# Ligand mass balance for TiCl₄ on silica

## Problem

A silica powder is pre-heated to 450 °C, cooled to the reaction temperature, exposed to TiCl₄ vapour and purged. The following data define a model sample. Amounts $b$ are per kilogram of pre-heated silica, before TiCl₄ exposure.

| Quantity | Value |
|---|---|
| Specific surface area, $S$ | 300 m²/g |
| OH before exposure, $b_{\mathrm{OH},0}$ | 1.20 mol/kg |
| OH after exposure and purge, $b_{\mathrm{OH},1}$ | 0.15 mol/kg |
| Cl after exposure and purge, $b_{\mathrm{Cl}}$ | 1.75 mol/kg |

The premises are:

- The silica holds no chlorine before exposure.
- Each OH group consumed releases one HCl, which leaves without reacting further.
- No other product carries Cl or Ti away, and no molecular TiCl₄ or HCl remains after the purge.

Find (a) the titanium uptake per kilogram and per surface area, and (b) the remaining Cl/Ti ratio.

## Solution

**Result.** For a reactant ML$_n$ under these premises, with L in place of Cl and M in place of Ti,

$$
c_{\mathrm M}=\frac{c_{\mathrm L}+c_{\mathrm{OH,reacted}}}{n},\qquad
\frac{c_{\mathrm L}}{c_{\mathrm M}}=n-\frac{c_{\mathrm{OH,reacted}}}{c_{\mathrm M}} .
$$

Here $c$ is an amount per surface area, and $c_{\mathrm L}$ counts every ligand left on the surface. The sample has taken up 0.700 mol/kg of Ti, or 1.41 Ti atoms per nm², with Cl/Ti = 2.50.

**Proof.** An ML$_n$ molecule that reacts with $k$ OH groups follows

$$
k\,\text{–OH}+\mathrm{ML}_n\rightarrow(\text{–O–})_k\mathrm{ML}_{n-k}+k\,\mathrm{HL}.
$$

The adsorbed metal brought $n c_{\mathrm M}$ ligands. Each is now either on the surface or in released HL:

$$
n c_{\mathrm M}=c_{\mathrm L}+c_{\mathrm{HL}} .
$$

One HL leaves per OH consumed, so $c_{\mathrm{HL}}=c_{\mathrm{OH,reacted}}$. Division by $n$ gives the first formula. Solving the balance for $c_{\mathrm L}$ and dividing by $c_{\mathrm M}>0$ gives the second.

The balance also covers the opening of a siloxane bridge,

$$
\mathrm{Si–O–Si}+\mathrm{TiCl_4}\rightarrow\mathrm{Si–O–TiCl_3}+\mathrm{Si–Cl},
$$

which consumes no OH and keeps all four Cl on the surface. The ratio therefore counts Cl bound to Si as well as Cl bound to Ti.

**(a) Titanium uptake.** The OH consumed is

$b_{\mathrm{OH,reacted}}=b_{\mathrm{OH},0}-b_{\mathrm{OH},1}$ = 1.20 mol/kg − 0.15 mol/kg = 1.05 mol/kg.

Since $c=bN_{\mathrm A}/S$ for every species, the first formula holds equally for the amounts $b$. With $n=4$,

$b_{\mathrm{Ti}}=(b_{\mathrm{Cl}}+b_{\mathrm{OH,reacted}})/4$ = (1.75 mol/kg + 1.05 mol/kg)/4 = 0.700 mol/kg.

The conversion factor to areal density is

$N_{\mathrm A}/S$ = 2.01 kg/(mol nm²),

so that

$c_{\mathrm{Ti}}=b_{\mathrm{Ti}}N_{\mathrm A}/S$ = (0.700 mol/kg) × (2.01 kg/(mol nm²)) = 1.41 nm⁻².

**(b) Remaining ligands.** The factor $N_{\mathrm A}/S$ cancels in the ratio:

Cl/Ti = 4 − (1.05 mol/kg)/(0.700 mol/kg) = 2.50.

On average, each adsorbed TiCl₄ has released 1.50 Cl as HCl and left 2.50 Cl on the surface, which together make up its four ligands.

The Cl/Ti ratio rises ever more slowly with the remaining chlorine $b_{\mathrm{Cl}}$ and stays below 4, here plotted for $b_{\mathrm{OH},0}$ = 1.20 mol/kg and two values of $b_{\mathrm{OH},1}$. At the sample's $b_{\mathrm{Cl}}$, marked by the vertical line, the curve for $b_{\mathrm{OH},1}$ = 0.15 mol/kg gives the ratio 2.50 found above. With more OH left over, and so less consumed, the same chlorine content means a higher ratio.

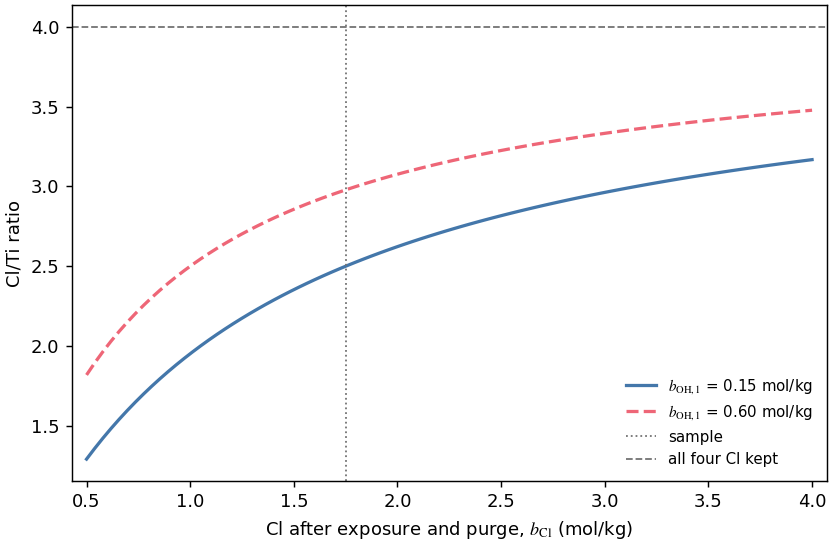

